\section*{H-atom survival in a glass line: limits and scaling}

\subsection*{Model}
Hydrogen atoms (mass $m$, density $n$) flow in H$_2$ at pressure $p$ through a tube of radius $a$ and length $L$. We assume constant temperature $T$, total density $M=p/(k_BT)$ and velocity $v$, radially uniform $n$, and no axial diffusion. The transit time is $t=L/v$.

The wall removes a fraction $\gamma$ of the incident flux $n\bar v/4$, where $\bar v=\sqrt{8k_BT/(\pi m)}$. The surface-to-volume ratio $2/a$ then gives the rate constant $k=\gamma\bar v/(2a)$. Three-body recombination occurs at $k_3Mn^2$ events per volume and time, each removing two atoms:
\begin{equation}
\frac{dn}{dt}=-kn-bn^2,\qquad b=2k_3M.
\end{equation}
The reciprocal obeys the linear equation $d(1/n)/dt=k/n+b$, so for inlet density $n_0$
\begin{equation}\label{eq:n}
n=\frac{n_0e^{-kt}}{1+(bn_0/k)(1-e^{-kt})}.
\end{equation}

\subsection*{Dimensionless groups}
Five quantities ($n,n_0,k,b,t$) with two dimensions (density, time) form three groups: the survival $S=n/n_0$, $x=kt$ and $y=bn_0t$. With $\beta=y/x$ and $z=\beta(1-e^{-x})$,
\begin{equation}\label{eq:S}
\frac1S=e^x(1+z)=e^x+y\,\frac{e^x-1}{x}.
\end{equation}
Fix $T$, $\gamma$, $k_3$ and the inlet fraction $f=n_0/M$; then $\beta\propto ap^2$. At fixed molar flow, $v\propto1/(pa^2)$, so $x\propto paL$ and $y\propto p^3a^2L$. Since $1/S$ increases with both, narrowing the tube at fixed pressure and flow improves survival despite raising $k$.

\subsection*{Limits}
\textbf{Small $x$, fixed $y$.} Expanding $1/S=1+y+x(1+y/2)+O(x^2)$ gives algebraic decay with a wall correction:
\begin{equation}\label{eq:short}
S=\frac{1}{1+y}\left[1-\frac{2+y}{2(1+y)}\,x+O(x^2)\right].
\end{equation}

\textbf{Large $x$, fixed $\beta$.} Expanding in $e^{-x}$ gives exponential decay, with gas recombination setting the prefactor:
\begin{equation}\label{eq:long}
S=\frac{e^{-x}}{1+\beta}\left[1+\frac{\beta e^{-x}}{1+\beta}+O(e^{-2x})\right].
\end{equation}

\textbf{Small $y$, fixed $x$.} For a weak source, $z\ll1$:
\begin{equation}\label{eq:weak}
S=e^{-x}\left[1-z+O(z^2)\right].
\end{equation}

\textbf{Large $y$, fixed $x$.} Equation~\eqref{eq:n} reads $n=n_\infty z/(1+z)$, so for $z\gg1$ delivery saturates at a ceiling independent of $n_0$:
\begin{equation}\label{eq:strong}
n=n_\infty\left[1-\frac1z+O(z^{-2})\right],\qquad n_\infty=\frac{k}{b(e^x-1)}.
\end{equation}

\subsection*{Crossovers}
The sensitivity to the source, $\partial\ln n/\partial\ln n_0=1/(1+z)$, falls to one half at $z=1$. This boundary tends to $y=1$ for $x\ll1$ and to $\beta=1$ for $x\gg1$; the two asymptotes meet at $x=1$.

The local ratio of gas loss to wall loss is $bn/k=\beta S$. For $\beta<1$ the wall dominates throughout. For $\beta>1$ it takes over where $S=1/\beta$, at
\begin{equation}
x_c=\ln\frac{2\beta}{1+\beta}<\ln2.
\end{equation}
The fraction of inlet atoms lost to the wall is $\int_0^xS\,dx'=\ln(1+z)/\beta$, integrating at fixed $\beta$.

\subsection*{Numbers at 20 Torr}
Take $T=300$ K and $m=1.008$ amu. The model line has assumed parameters $a=0.5$ cm, $L=50$ cm, $v=10$ m/s, $\gamma=10^{-4}$, $k_3=10^{-32}$ cm$^6$/s and $f=0.01$.

Then $k=25.1$ s$^{-1}$, $bn_0=82.9$ s$^{-1}$, $x=1.26$, $y=4.14$ and $\beta=3.30$. Of the inlet atoms, 8.5\% survive, 36.7\% recombine on the wall and 54.8\% in the gas. The outlet density, $5.46 \times 10^{14}$ cm$^{-3}$, is 70\% of the ceiling. Wall loss takes over after 17.1 cm; below $p/\sqrt\beta=11.0$ Torr it would dominate from the inlet.

The survival $S$ is plotted against the tube length $L$, with the other parameters of the model line held fixed, so that $\beta=3.30$. It starts along the algebraic decay $1/(1+y)$ of gas recombination and, beyond the crossover at 17.1 cm, approaches the exponential $e^{-x}/(1+\beta)$. In a long tube it therefore runs parallel to the curve for wall loss alone, lower by the factor $1+\beta=4.30$.

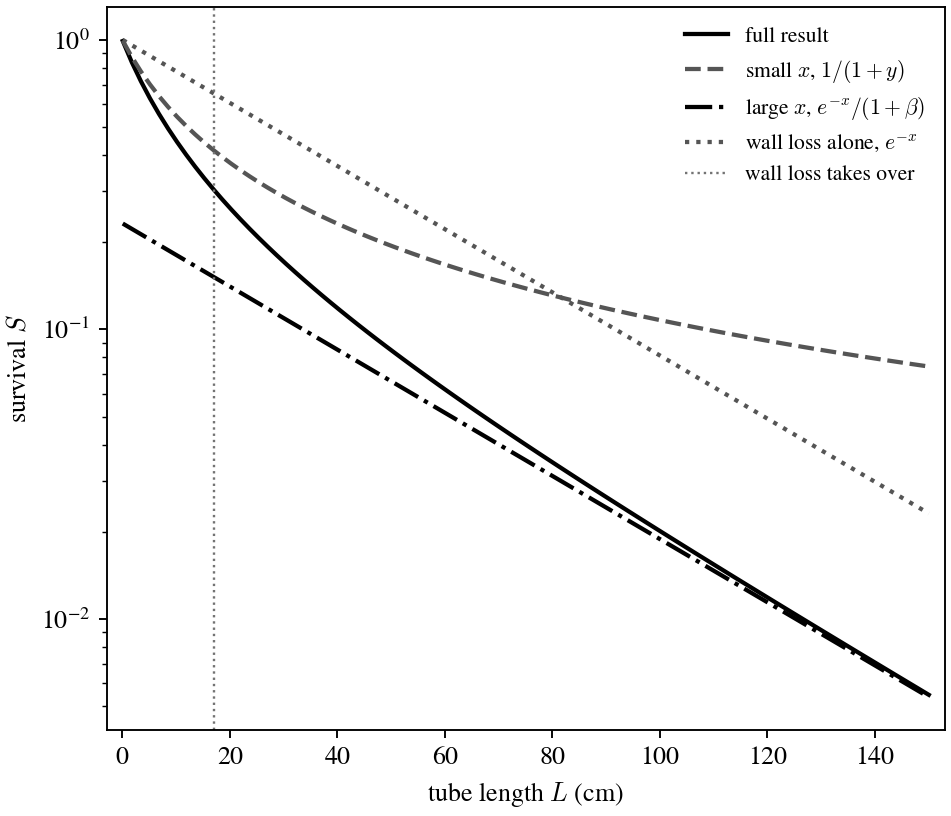

Each row below changes one parameter to approach one limit.

\begin{center}
\begin{tabular}{lcccc}
Change & Limit & Leading $S$ & Corrected $S$ & $S$ from \eqref{eq:S}\\
\hline
$L=5$ cm & \eqref{eq:short} & 0.707 & 0.631 & 0.635\\
$L=150$ cm & \eqref{eq:long} & 0.00538 & 0.00548 & 0.00548\\
$f=0.0005$ & \eqref{eq:weak} & 0.285 & 0.251 & 0.255\\
$f=0.05$ & \eqref{eq:strong} & 0.0241 & 0.0221 & 0.0223\\
\end{tabular}
\end{center}